# Where two charge distributions have equal energy

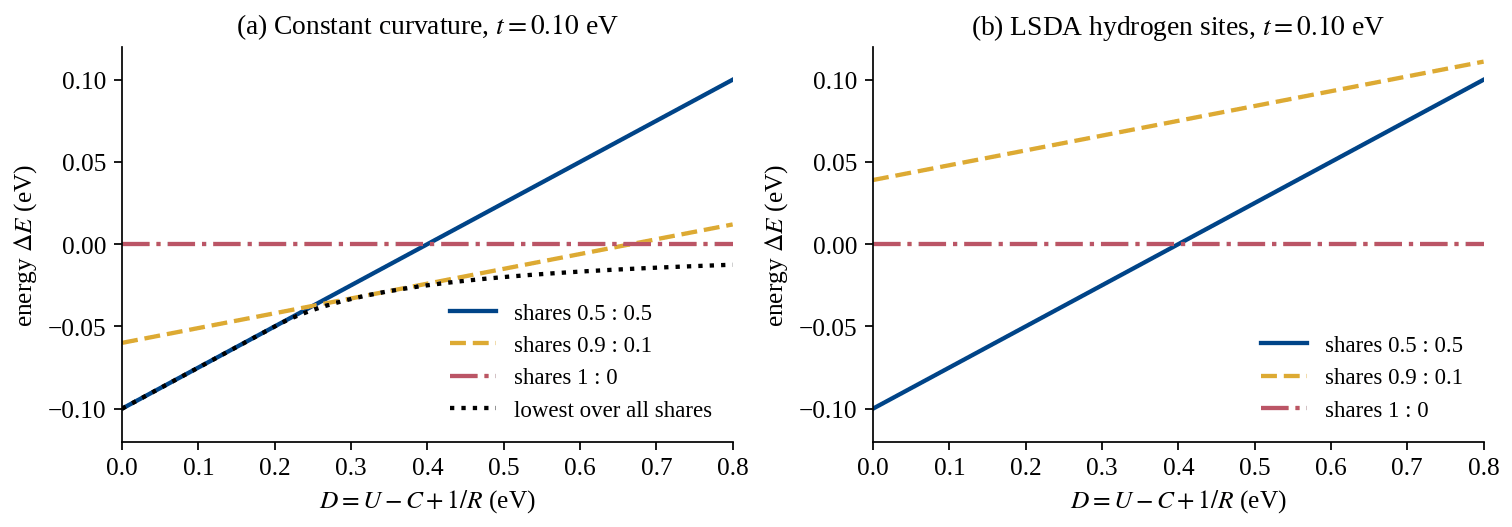

One electron is shared by two distant protons in the ratio $n:(1-n)$. Let $s=2\sqrt{n(1-n)}$, so the legend's three shares have $s=1$, $0.6$ and $0$. In a two-site model with hopping $t$, the energy relative to the localized electron is

$$\Delta E=\tfrac14Ds^2-ts.$$

Here $D$ combines the Hubbard correction $U$, the functional's constant site curvature $C$ and the spurious repulsion $1/R$ at distance $R$.

**Claim.** Shares $s_1\neq s_2$ have equal energy at $D=4t/(s_1+s_2)$.

**Proof.** Equality requires $\tfrac14D(s_1^2-s_2^2)=t(s_1-s_2)$. Divide by $s_1-s_2$. ∎

**Test.** For $t=0.10$ eV, the dashed line should cross the blue one at $0.25$ eV and the red one at $0.67$ eV. Panel (a) confirms both: of the three fixed shares, each is lowest in its own interval.

The middle share's lead over its better rival peaks where blue meets red. Read there how far the dashed line lies below zero.

Panel (b) uses site energies calculated in the local spin-density approximation, whose curvature varies with $n$; $C$ is now set by the midpoint energy. Compare the dashed lines' left ends: the upward shift is about four times that lead. The middle share therefore never wins, and the best of the three jumps from equal sharing to full localization at $D=4t$.